# A wrong $x^{-1/2}$ growth profile in developed flow, and its repair

## Model

Dilute GeCl₄ in H₂ flows steadily and isothermally between plates at $y=0$ and $y=H$. The laminar flow is already developed, with mean velocity $U$:

$$u=6U\frac{y}{H}\left(1-\frac{y}{H}\right).\tag{1}$$

Reactant arrives at number density $C_0$. A perfectly absorbing susceptor ($C=0$), flush with the floor, covers $x>0$. Each absorbed molecule leaves one Ge atom, so a flux $J$ gives the growth rate $G=J/n_s$, with $n_s$ the film's atom density. Diffusivity $D$ and kinematic viscosity $\nu$ are constant.

Take the concentration layer, of thickness scale $\ell$, as thin: drop streamwise diffusion ($\ell\ll x$) and linearise the velocity ($\ell\ll H$). For wall shear rate $s(x)$, $u=sy$, and continuity gives $v=-s'y^2/2$:

$$sy\,\partial_xC-\tfrac12s'y^2\,\partial_yC=D\,\partial_y^2C.$$

With $C=C_0f(\eta)$ and $\eta=y/\ell(x)$, this becomes $f''+3\eta^2f'=0$, provided

$$s\ell^2\ell'+\tfrac12s'\ell^3=3D.\tag{2}$$

The conditions $f(0)=0$, $f(\infty)=1$ give

$$f=\frac{1}{\Gamma(4/3)}\int_0^\eta e^{-t^3}dt,\qquad J=\frac{DC_0}{\Gamma(4/3)\,\ell}.\tag{3}$$

The reactant flow missing from the gas, per unit width, is

$$M=\int_0^\infty sy\,(C_0-C)\,dy=\frac{C_0s\ell^2}{6\,\Gamma(4/3)},$$

and must vanish at $x=0$.

## Wrong attempt

Start a velocity layer of thickness $\delta$ at the susceptor edge, under a free stream $U$. For the profile $u/U=\tfrac32(y/\delta)-\tfrac12(y/\delta)^3$, the von Kármán momentum balance $\tfrac{39}{280}U^2\delta'=3\nu U/(2\delta)$ gives

$$\delta=\sqrt{\frac{280\,\nu x}{13\,U}},\qquad s_w=\frac{3U}{2\delta}\qquad\textbf{(wrong)}.\tag{4}$$

Since $s_w\propto x^{-1/2}$, (2) yields $\ell_w^3=12Dx/s_w$, so

$$J_w=\frac{DC_0}{\Gamma(4/3)}\left(\frac{U}{8Dx\delta}\right)^{1/3}\propto x^{-1/2}\qquad\textbf{(wrong)}.$$

## Symptom

- $J_w$ depends on $\nu$, yet neither (1) nor the diffusion problem contains $\nu$.
- Germanium is not conserved. Carrying the wrong concentration profile with the wall shear of (1), $s=6U/H$, gives $M/\int_0^xJ_w\,dx=4\delta/H\propto x^{1/2}$. This ratio must be 1 at every $x$.

## Faulty line

Line (4). The susceptor edge changes the boundary condition on $C$, while no-slip already holds upstream. No new velocity layer starts there.

## Mended derivation

From (1), $s=6U/H$ and $s'=0$. Then (2) reads $(\ell^3)'=9D/s$, so $\ell^3=3DHx/(2U)$, and (3) gives

$$\boxed{J=\frac{DC_0}{\Gamma(4/3)}\left(\frac{2U}{3DHx}\right)^{1/3}},\qquad G\propto x^{-1/3},$$

for $\ell\ll x$ and $\ell\ll H$, before the layer fills the channel. Viscosity is absent, and $\int_0^xJ\,dx=\tfrac32xJ=M$.

## Size of the error

Dividing the two thin-layer laws,

$$\frac{J_w}{J}=\left(\frac{3H}{16\delta}\right)^{1/3}=\left(\frac{x_*}{x}\right)^{1/6},\qquad x_*=\frac{13U}{280\nu}\left(\frac{3H}{16}\right)^2.$$

Take 750 °C, $H=10$ cm, $U=200$ cm/s and GeCl₄ partial pressure $p=100$ Pa, with $C_0=p/k_BT$. Assume the model values $D=3$ cm²/s, $\nu=8$ cm²/s and $n_s$ = 4.4 × 10²² cm⁻³. In the table, $\ell/x$ is at most 0.38 and $\ell/H$ at most 0.15.

| $x$ (cm) | $G$ (nm/s) | Wrong $G_w$ (nm/s) | Error (%) |
|---|---|---|---|
| 2 | 7.05 | 7.94 | 12.6 |
| 4 | 5.60 | 5.62 | 0.3 |
| 8 | 4.44 | 3.97 | -10.6 |
| 16 | 3.53 | 2.81 | -20.4 |

The wrong rate is too high upstream of $x_*=4.08$ cm and too low downstream, so a single thickness reading near $x_*$ would hide the slip. The slope exposes it: over an eightfold increase in $x$, $G$ falls by a factor of 2, but $G_w$ by $2\sqrt2$.

The two growth rates cross only once, at $x_*$, and draw apart on either side. Plotted against $x$ on logarithmic axes, for $H=10$ cm, $U=200$ cm/s and the other values used in the table, both are straight lines, of slope $-1/3$ for the mended $G$ and $-1/2$ for the wrong $G_w$.

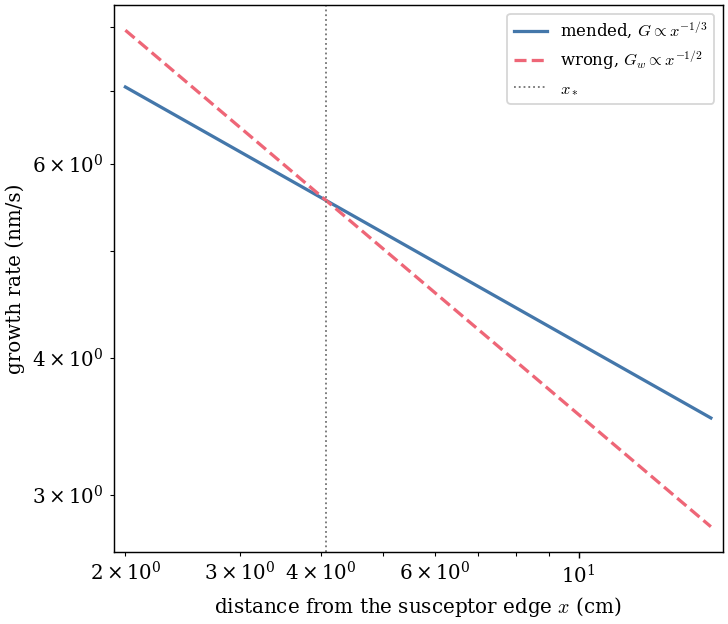

